# Estimating a spin splitting from two distances

In a single layer of a transition-metal dichalcogenide, an electron at K, a corner of the Brillouin zone, can occupy the metal orbital $d_{z^2}$ with spin up or down. How far apart are these two states in energy? The figure comes from a lattice model with round-number parameters, representing no particular material. $E_0$ is the $d_{z^2}$ level; $E_{+1}$ and $E_{-1}$ belong to combinations of $d_{xz}$ and $d_{yz}$ with angular momentum $+1$ and $-1$ along $z$ (in units of $\hbar$). The spin-orbit strength is $\lambda$.

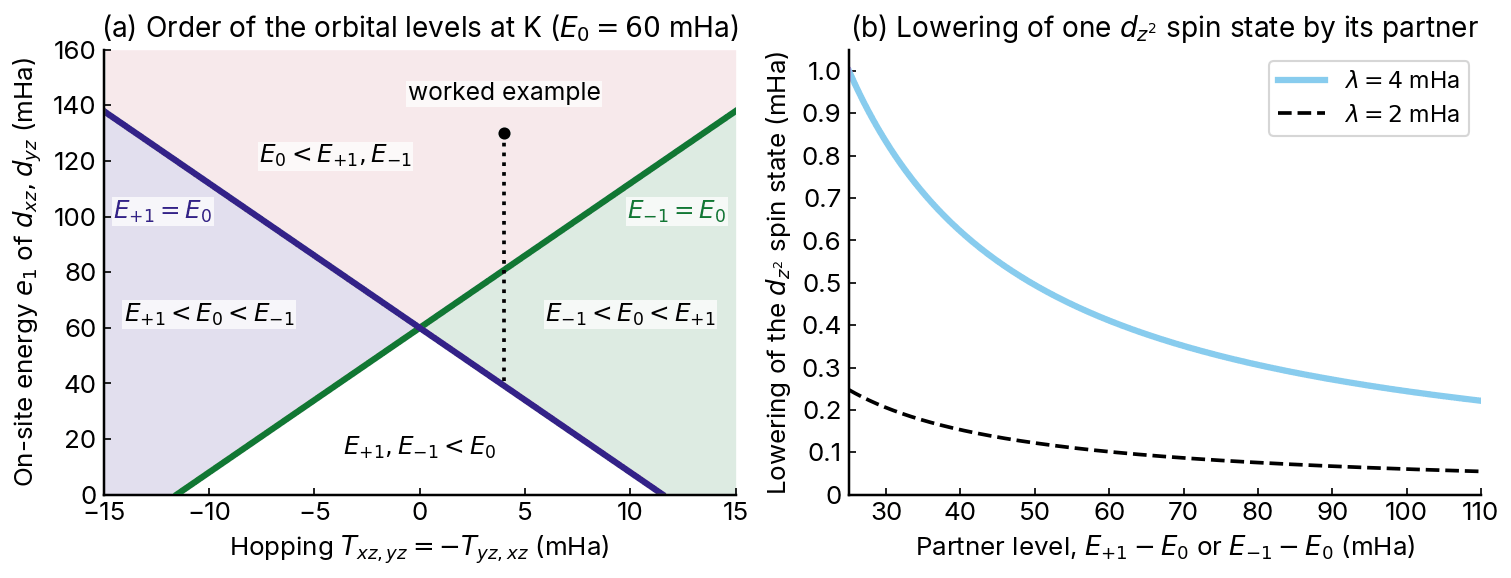

1. **The dotted line in (a) is a ruler.** Raising $e_1$ by 1 mHa lifts both $E_{+1}$ and $E_{-1}$ by 1 mHa, while $E_0$ stays put. The dot's height above the green line is therefore $E_{-1}-E_0$; its height above the dark blue line is $E_{+1}-E_0$. Read both.

2. **Each distance belongs to one spin.** Spin-orbit coupling conserves total angular momentum along $z$. Flipping up to down must raise the orbital part by one, so spin up mixes with $+1$. Spin down mixes with $-1$.

3. **Panel (b) turns distances into energies.** Find your two distances on the horizontal axis and read the light blue curve. The nearer partner pushes harder, so spin down sinks further.

4. **The difference is the splitting.** Subtract the two lowerings: you should get slightly over 0.2 mHa, with spin up on top.

5. **Halving $\lambda$ costs more than half.** Repeat with the dashed curve and the splitting shrinks to about a quarter. The coupling enters twice: once to mix in the partner, once to gain energy from the mixture.

6. **Sliding the dot sideways controls the sign.** At zero hopping the coloured lines meet, both distances are equal and the splitting vanishes. Further left, the spins exchange roles.

This estimate covers metal orbitals only; in a real layer, chalcogen orbitals also contribute and could even reverse the sign.